# Levy–Perdew scaling and virial relations, worked for a model of H⁻

## Statement

Hartree atomic units are used: energies in $E_h$, lengths in $a_0$. For an $N$-electron density $n$ and $g>0$, put $n_g(\mathbf r)=g^3n(g\mathbf r)$.

Let $T$ and $V_{ee}$ be the kinetic and repulsion energies of the antisymmetric wave function that minimises their sum $F[n]$ at fixed $n$. The Kohn–Sham state, taken to be a unique determinant, minimises the kinetic energy at the same density. Its kinetic energy is $T_s$ and its repulsion is $E_H+E_x$, where $E_H=\frac12\int nv_H\,d^3r$ and $v_H=\int n(\mathbf r')|\mathbf r-\mathbf r'|^{-1}d^3r'$. Define

$$E_c=F-T_s-E_H-E_x,\qquad T_c=T-T_s,\qquad v_{x,c}=\delta E_{x,c}/\delta n .$$

Suppose that the minima exist, that the functionals are differentiable, and that $r^3nv$ vanishes at the origin and at infinity for each potential $v$. Then

$$T_s[n_g]=g^2T_s[n],\qquad E_H[n_g]=gE_H[n],\qquad E_x[n_g]=gE_x[n],\tag{1}$$

$$E_x=W_x,\qquad E_c+T_c=\left.\frac{dE_c[n_g]}{dg}\right|_{g=1}=W_c,\tag{2}$$

where $W_{x,c}=-\int n\,\mathbf r\cdot\nabla v_{x,c}\,d^3r$. For the uniform gas, with $r_s=(3/4\pi n)^{1/3}$, the values per electron obey

$$t_c=-\frac{d(r_se_c)}{dr_s}.\tag{3}$$

## Problem

Model H⁻, with a fixed nucleus of unit charge, by the singlet with spatial function

$$\Psi=S^{-1/2}f\,(1+cr_{12}),\qquad f=e^{-ar_1-br_2}+e^{-br_1-ar_2},$$

where $S$ normalises $\Psi$. The assumed parameters are $a$ = 1 $a_0^{-1}$, $b$ = 0.45 $a_0^{-1}$ and $c$ = 0.3 $a_0^{-1}$. Let $\Phi$ be the uniformly scaled copy of $\Psi$ with the lowest energy. Treat $\Phi$ as the model's ground state, so that its expectation values stand for $T$ and $V_{ee}$.

Derive (1)–(3). Find the model's $E_c$, $T_c$ and $dE_c[n_g]/dg$ at $g=1$, and check (2) by integrating the potentials.

## Solution

**1. Scaling.** The map $\Psi\to\Psi_g=g^{3N/2}\Psi(g\mathbf r_1,\dots,g\mathbf r_N)$ takes the wave functions of density $n$ one-to-one onto those of density $n_g$. It multiplies kinetic energies by $g^2$ and Coulomb energies, including $E_H$, by $g$. The kinetic minimiser for $n$ therefore maps onto that for $n_g$, which proves (1).

**2. Correlation.** The scaled minimiser of $F[n]$ is a trial function for $n_g$, so $F[n_g]\le g^2T+gV_{ee}$. Subtracting (1) gives

$$E_c[n_g]\le g^2T_c+g\,(E_c-T_c).$$

The two sides touch at $g=1$, so their slopes agree there: $dE_c[n_g]/dg=E_c+T_c$.

In the uniform gas, scaling sends $r_s$ to $r_s/g$. Taken per electron in the thermodynamic limit, the slope relation reads $e_c+t_c=-r_s\,de_c/dr_s$, which is (3).

**3. Virial form.** At $g=1$, $\partial n_g/\partial g=3n+\mathbf r\cdot\nabla n=\nabla\cdot(\mathbf rn)$. For a functional $A$, the chain rule and integration by parts give

$$\left.\frac{dA[n_g]}{dg}\right|_{g=1}=-\int n\,\mathbf r\cdot\nabla\frac{\delta A}{\delta n}\,d^3r.\tag{4}$$

Choosing $A=E_x$ and $A=E_c$ completes (2).

**4. Energies of the model.** The function $f^2$ is a sum of terms $we^{-qr_1-pr_2}$ with $(w,q,p)=(1,2a,2b)$, $(1,2b,2a)$ and $(2,a+b,a+b)$. At $r_1=r$, the averages $m_k$ of $r_{12}^k$ over the weight $e^{-pr_2}$ are

$$m_{-1}=\frac{1-e^{-pr}(1+pr/2)}{r},\qquad m_1=r+\frac{4-e^{-pr}(4+pr)}{p^2r},\qquad m_2=r^2+\frac{12}{p^2}.$$

Write $P=1+2cm_1+c^2m_2$ and $\langle X\rangle=\sum8\pi wp^{-3}e^{-qr}X$, summed over the three terms. Then, for $\Psi$,

$$S=\int\langle P\rangle\,d^3r,\qquad n=\frac{2\langle P\rangle}{S},\qquad V_{ne}=-\int\frac nr\,d^3r,$$

$$V_{ee}=\frac1S\int\langle m_{-1}+2c+c^2m_1\rangle\,d^3r,\qquad T=\frac1S\int\left\langle c^2+\frac{qP}{r}\right\rangle d^3r-\frac{a^2+b^2}{2}.$$

The last formula uses $\int|\nabla(fJ)|^2=\int(f^2|\nabla J|^2-J^2f\nabla^2f)$ for each electron, with $J=1+cr_{12}$.

The energy of $\Psi_g$ is $g^2T+g(V_{ee}+V_{ne})$. It is lowest at $g_0=-(V_{ee}+V_{ne})/2T$ = 1.07413, where it equals -0.52591 $E_h$. Thus $\Phi=\Psi_{g_0}$.

**5. Kohn–Sham quantities.** Both electrons occupy the orbital $\sqrt{n/2}$, so

$$T_s=\int\frac{|\nabla n|^2}{8n}\,d^3r,\qquad E_x=-\tfrac12E_H,\qquad v_x=-\tfrac12v_H .$$

Radial integration gives:

| Quantity | $\Psi$ ($E_h$) | Factor | $\Phi$ ($E_h$) |
|---|---|---|---|
| $T$ | 0.45582 | $g_0^2$ | 0.52591 |
| $V_{ee}$ | 0.29576 | $g_0$ | 0.31769 |
| $V_{ne}$ | -1.27499 | $g_0$ | -1.36951 |
| $T_s$ | 0.42906 | $g_0^2$ | 0.49503 |
| $E_H$ | 0.72148 | $g_0$ | 0.77497 |
| $E_x$ | -0.36074 | $g_0$ | -0.38748 |

For $\Phi$ the model therefore has

- $E_c=T+V_{ee}-T_s-E_H-E_x$ = -0.03891 $E_h$ = −1.06 eV,
- $T_c=T-T_s$ = 0.03088 $E_h$ = 0.840 eV,
- $dE_c[n_g]/dg=E_c+T_c$ = -0.00803 $E_h$ = −0.219 eV.

The slope is negative, so a small compression lowers $E_c$. Because $\Phi$ is a trial function in the minimisation that defines $F[n]$, the model's $E_c$ is an upper bound on the functional's value at this density.

**6. Check by the potentials.** Inverting the Kohn–Sham equation, with orbital energy $\varepsilon$, gives the model's potentials

$$v_s=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n},\qquad v_c=v_s+\frac1r-v_H-v_x .$$

The constant $\varepsilon$ drops out of the gradients. Quadrature with the density of $\Phi$ yields $W_x$ = -0.38748 $E_h$ and $W_c$ = -0.00803 $E_h$, in agreement with (2).

To see why the second value agrees, apply (4) to $T_s$, $V_{ne}$, $E_H$ and $E_x$, using $\delta T_s/\delta n=\varepsilon-v_s$. This gives $W_c=-2T_s-V_{ne}-E_H-E_x$, and hence

$$E_c+T_c-W_c=2T+V_{ee}+V_{ne}.$$

The right side is the derivative of the total energy with respect to the scale. It equals -0.06758 $E_h$ for the unscaled $\Psi$ and vanishes for $\Phi$. The agreement thus follows from the optimised scale and does not show that $\Phi$ is an eigenfunction of the H⁻ Hamiltonian.

Would the check succeed at any other scale? The plot shows $E_c+T_c$ and $W_c$ when $\Psi_g$ is taken as the model's ground state, obtained by scaling the tabulated values for $\Psi$ with $a$ = 1, $b$ = 0.45 and $c$ = 0.3 $a_0^{-1}$ held fixed. While $E_c+T_c$ hardly changes, $W_c$ falls steeply and changes sign, and the curves cross only at $g_0$ = 1.07413, where the total energy is lowest.

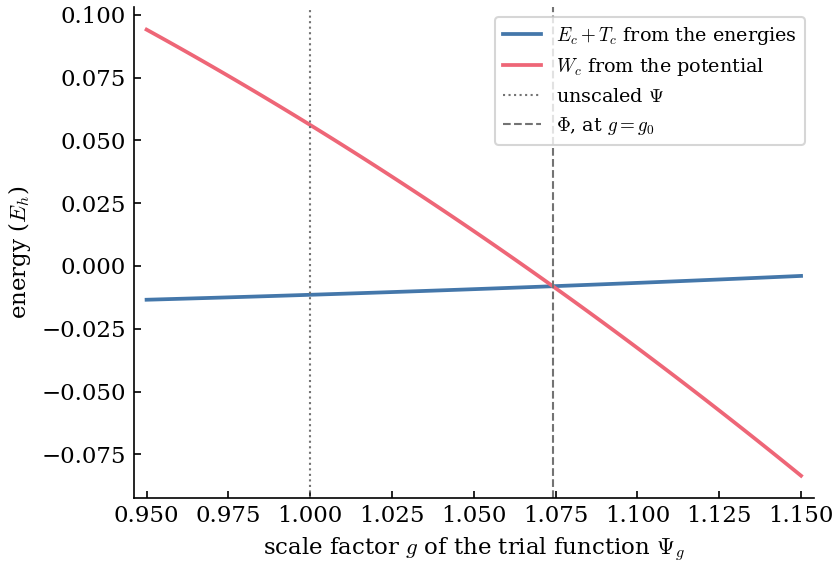

